Barrier collapse in an SiO₂/ZrO₂ tunnel stack

A tunnel stack in a memory cell can combine a low-k layer at the electron emitter with a high-k layer behind it. The low-k layer takes up voltage quickly, and this pulls the conduction band of the high-k layer down. At one particular voltage the high-k layer stops being a barrier for electrons at the emitter Fermi level. The problems below derive that voltage, show what remains to be tunnelled through, and end with numbers for a model stack.

Conventions and premises

The emitter (cathode) fills x < 0. Layer 1 lies between x = 0 and x = d₁, layer 2 between x = d₁ and x = d₁ + d₂, and the collector lies behind it. The relative permittivities are ε₁ < ε₂. Both electrodes are treated as metals that screen perfectly, and the layers hold no charge, either inside or at their interface.

V > 0 is the electrostatic potential drop across the two layers, with the collector positive. The electrodes have equal work functions, so V is also the applied voltage. F₁ and F₂ are the magnitudes of the fields, and q > 0 is the elementary charge.

Electron energies are counted from the emitter Fermi level. The barrier φᵢ is the height of the conduction band edge of layer i above that level at V = 0, and φ₂ < φ₁. Image forces are left out. The electrons considered move normal to the layers.

Problem 1. How the voltage divides

Find the voltages V₁ and V₂ across the two layers.

Solution. Two conditions fix the two fields. There is no charge at the interface, so the normal component of the electric displacement is continuous:

ε₁F₁ = ε₂F₂.

The two voltage drops add up to the total:

F₁d₁ + F₂d₂ = V.

The first condition gives F₂ = (ε₁/ε₂)F₁. Put into the second, it yields

F₁d₁ [1 + ε₁d₂/(ε₂d₁)] = V.

The second term in the bracket will appear throughout, so it gets a name:

r = ε₁d₂/(ε₂d₁).

Since V₁ = F₁d₁ and V₂ = V − V₁, the result is

V₁ = V/(1 + r),   V₂ = rV/(1 + r).

Thus r = V₂/V₁ is the ratio of the two voltage drops. A high permittivity in layer 2 makes r small and sends a larger share of the voltage to layer 1.

Problem 2. The band edge along the stack

Write down the conduction band edge U(x) and find its highest point within layer 2.

Solution. The electrostatic potential rises towards the positive collector. An electron has charge −q, so its potential energy falls by q times that rise. In layer 1

U(x) = φ₁ − qF₁x,   0 < x < d₁.

On entering layer 2 the electron has already gained the full drop qV₁, and the barrier height changes from φ₁ to φ₂:

U(x) = φ₂ − qV₁ − qF₂(x − d₁),   d₁ < x < d₁ + d₂.

The edge in layer 2 falls linearly with x. Its highest point is therefore at the interface with layer 1, and its lowest is at the collector:

top of layer 2: φ₂ − qV₁,
bottom of layer 2: φ₂ − qV.

The top depends on the voltage across layer 1 alone, and the bottom depends on the total voltage. This difference separates the first contact of layer 2 with the Fermi level from its complete collapse.

Problem 3. The collapse voltage

At what voltage does layer 2 begin to dip below the emitter Fermi level, and at what voltage V_c does it lie wholly below? How thick is the part of layer 2 that still blocks the electron in between?

Solution. The Fermi level is the zero of energy. Layer 2 first touches it at the collector side, where φ₂ − qV = 0. This happens at V = φ₂/q.

Layer 2 is wholly below the Fermi level once its top has come down to zero. The condition is qV₁ = φ₂, and with V₁ = V/(1 + r) it becomes

V_c = (φ₂/q)(1 + r) = (φ₂/q)[1 + ε₁d₂/(ε₂d₁)].

At V_c the edge touches the Fermi level at the interface and lies below it everywhere else in layer 2.

Between the two voltages the electron at the Fermi level meets a triangular barrier in layer 2. Its thickness w follows from setting U = 0:

w = (φ₂ − qV₁)/(qF₂).

The numerator is q(V_c − V)/(1 + r), and the field is F₂ = V₂/d₂ = rV/[(1 + r)d₂]. Hence

w = d₂ (V_c − V)/(rV),   φ₂/q ≤ V ≤ V_c.

Both ends check out. At V = φ₂/q the difference V_c − V equals rφ₂/q, so w = d₂. At V = V_c the thickness is zero.

Layer 1 has not collapsed at this point. At V_c its edge runs from φ₁ at the emitter down to φ₁ − φ₂ at the interface. Because φ₂ < φ₁, it stays above the Fermi level over the full thickness d₁.

Problem 4. What is left to tunnel through

Use the WKB exponent S to compare the two layers. Show that layer 2 drops out at V_c, and find the exponent that remains.

Solution. For an electron at the Fermi level, define

S = (2/ħ) ∫ √(2mU) dx,

taken over the region where U > 0, with effective mass m₁ in layer 1 and m₂ in layer 2. The factor exp(−S) serves here as the measure of transmission, and prefactors from the matching at the interfaces are not included.

In each layer U is linear. For a barrier that starts at height U₀ and falls with slope qF over a length L,

∫₀ᴸ √(U₀ − qFs) ds = [2/(3qF)] [U₀^(3/2) − (U₀ − qFL)^(3/2)].

For layer 1, U₀ = φ₁ and L = d₁. With qF₁ = qV₁/d₁,

S₁ = [4√(2m₁) d₁/(3ħqV₁)] [φ₁^(3/2) − (φ₁ − qV₁)^(3/2)],   qV₁ ≤ φ₁.

For layer 2 between φ₂/q and V_c, U₀ = φ₂ − qV₁ and the barrier ends at height zero:

S₂ = [4√(2m₂) d₂/(3ħqV₂)] (φ₂ − qV₁)^(3/2).

Written in terms of the distance to collapse, this is

S₂ = [4√(2m₂q) d₂/(3ħr√(1 + r))] (V_c − V)^(3/2)/V.

At V_c this part is zero, and it remains zero above V_c. The exponent that is left comes from layer 1 with qV₁ = φ₂:

S(V_c) = [4√(2m₁) d₁/(3ħφ₂)] [φ₁^(3/2) − (φ₁ − φ₂)^(3/2)].

The thickness, permittivity and mass of layer 2 have all disappeared from this expression. They can change the voltage at which collapse occurs or the way it is approached, but they do not change the exponent reached there.

The power 3/2 has a further consequence. The derivative of S₂ with respect to V goes to zero as V approaches V_c from below, and it is zero above. A plot of S against V therefore has no corner at V_c.

Problem 5. Other energies, and the upper end of the window

An electron has energy E relative to the emitter Fermi level. When does layer 2 stop blocking it? Up to what voltage does an electron at the Fermi level still have to tunnel through the whole of layer 1?

Solution. The top of layer 2 must now come down to E instead of zero:

φ₂ − qV₁ = E.

With V₁ = V/(1 + r) the required voltage is

V(E) = (φ₂ − E)(1 + r)/q = V_c − E(1 + r)/q.

An electron above the Fermi level is released from layer 2 at a lower voltage. An electron below it needs a higher one. At a voltage V > V_c, layer 2 is cleared for energies down to a depth

Δ = qV₁ − φ₂ = q(V − V_c)/(1 + r)

below the Fermi level. The collapse at V_c thus refers to electrons at the Fermi level, and it moves deeper into the filled states as V rises.

For the second question, the end of layer 1 reaches the Fermi level when φ₁ − qV₁ = 0, which gives

V_t = (φ₁/q)(1 + r).

Between V_c and V_t the electron at the Fermi level tunnels through all of layer 1 and through nothing else. Above V_t the barrier in layer 1 itself becomes triangular and shorter than d₁. The ratio V_t/V_c = φ₁/φ₂ contains neither thicknesses nor permittivities.

Problem 6. Reversing the polarity

The voltage is reversed, so that electrons now leave the electrode next to layer 2. Does layer 2 collapse? Find the exponent for moderate voltages.

Solution. Let V, V₁ and V₂ again denote magnitudes. The voltage division does not depend on the sign of V, and equal electrodes give the same barriers from the new emitter Fermi level. The order of the layers has changed, however. Layer 2 now begins directly at the emitter, where no voltage has yet been dropped. Its edge starts at φ₂ for every V, so it cannot lie wholly below the emitter Fermi level.

Layer 1 is now the rear layer. Its edge runs from φ₁ − qV₂ to φ₁ − qV. As long as qV₂ < φ₂ and qV < φ₁, both layers block over their full thickness, and the integral of Problem 4 gives

S_rev = [4√(2m₂) d₂/(3ħqV₂)] [φ₂^(3/2) − (φ₂ − qV₂)^(3/2)]
      + [4√(2m₁) d₁/(3ħqV₁)] [(φ₁ − qV₂)^(3/2) − (φ₁ − qV)^(3/2)].

The rear layer can collapse in this direction too, at qV₂ = φ₁. That requires

V_rev = (φ₁/q)(1 + 1/r).

This is the formula of Problem 3 with the two layers exchanged.

Problem 7. Setting the collapse voltage by thickness

How does V_c respond to small changes of the two thicknesses, and what does a thicker layer 1 cost?

Solution. Differentiating V_c gives

∂V_c/∂d₂ = φ₂ε₁/(qε₂d₁),
∂V_c/∂d₁ = −φ₂ε₁d₂/(qε₂d₁²).

The signs are opposite. A thicker layer 2 raises V_c, because it takes voltage away from layer 1. A thicker layer 1 lowers V_c. For equal small changes in thickness, the effect of layer 1 is d₂/d₁ times that of layer 2 in magnitude. If both thicknesses are scaled by the same factor, r and V_c stay as they were.

The cost appears in the exponent. By Problem 4, S(V_c) is proportional to d₁ at fixed barriers and mass. A thicker layer 1 therefore brings the collapse to a lower voltage but leaves a proportionally larger exponent there.

Problem 8. 1 nm SiO₂ with 4 nm ZrO₂

Apply the results to a model stack with 1 nm SiO₂ at the emitter and 4 nm ZrO₂ behind it. The assumed permittivities are ε₁ = 4 and ε₂ = 25. The assumed barriers are φ₁ = 3.2 eV and φ₂ = 1.5 eV, and the assumed effective masses are m₁ = 0.5 and m₂ = 0.2 in units of the free electron mass. All results below belong to this model.

Solution.

Step 1: voltage division. The ratio is r = 0.640. Layer 1 takes the fraction 1/(1 + r) = 0.610 of the total voltage, although it makes up only 0.200 of the total thickness.

Step 2: collapse voltage. Layer 2 first touches the emitter Fermi level at φ₂/q = 1.50 V. It lies wholly below at

V_c = (φ₂/q)(1 + r) = 2.46 V.

At this voltage layer 1 carries 1.50 V and layer 2 carries 0.960 V. The fields are F₁ = 1.50 V/nm and F₂ = 0.240 V/nm. The edge of layer 1 at the interface is still 1.70 eV above the Fermi level.

Step 3: remaining barrier. The table follows an electron at the Fermi level through the collapse. "Top" is the height φ₂ − qV₁ of the layer 2 edge at the interface, and w is the blocking thickness in layer 2.

V (V) | top (eV) | w (nm) | S₁ | S₂ | S
1.50 | 0.585 | 4 | 12.0 | 9.35 | 21.3
2 | 0.280 | 1.44 | 11.6 | 2.33 | 14.0
2.46 | 0 | 0 | 11.3 | 0 | 11.3
3 | −0.329 | 0 | 10.9 | 0 | 10.9

From the first row to the third, exp(−S) grows by a factor of 2.3 × 10⁴. The loss of S₂ accounts for more of this growth than the fall of S₁.

The WKB exponent S and its two parts S₁ and S₂ are plotted against the voltage V for an electron at the emitter Fermi level, with 1 nm SiO₂, 4 nm ZrO₂ and the permittivities, barriers and masses of the model held fixed. S₂ runs smoothly to zero at V_c = 2.46 V, so S joins S₁ there without a corner. Beyond V_c the two coincide and fall only slowly.

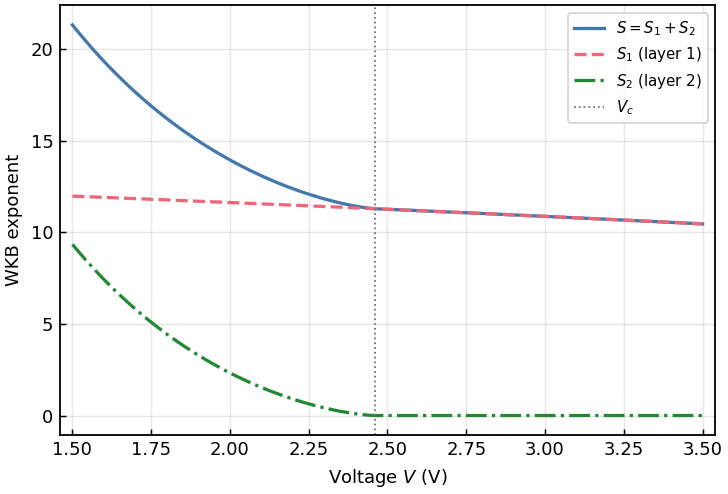

Step 4: energies and window. An electron 0.1 eV above the Fermi level is released from layer 2 at 2.30 V. At 3 V, layer 2 is cleared down to 0.329 eV below the Fermi level. Tunnelling through the whole of layer 1 alone continues up to V_t = 5.25 V.

Step 5: polarity. With the voltage V_c reversed, both conditions of Problem 6 hold, and S_rev = 27.1, compared with 11.3 in the forward direction. The rear layer would collapse in reverse at 8.20 V.

Step 6: thickness control. An extra 0.1 nm of layer 1 moves V_c to 2.37 V, while the same extra thickness in layer 2 moves it to 2.48 V. The first change also raises the exponent at collapse from 11.3 to 12.4.

For this model stack, then, the ZrO₂ layer ceases to block electrons at the emitter Fermi level at 2.46 V, and the 1 nm SiO₂ layer is the whole remaining tunnel barrier.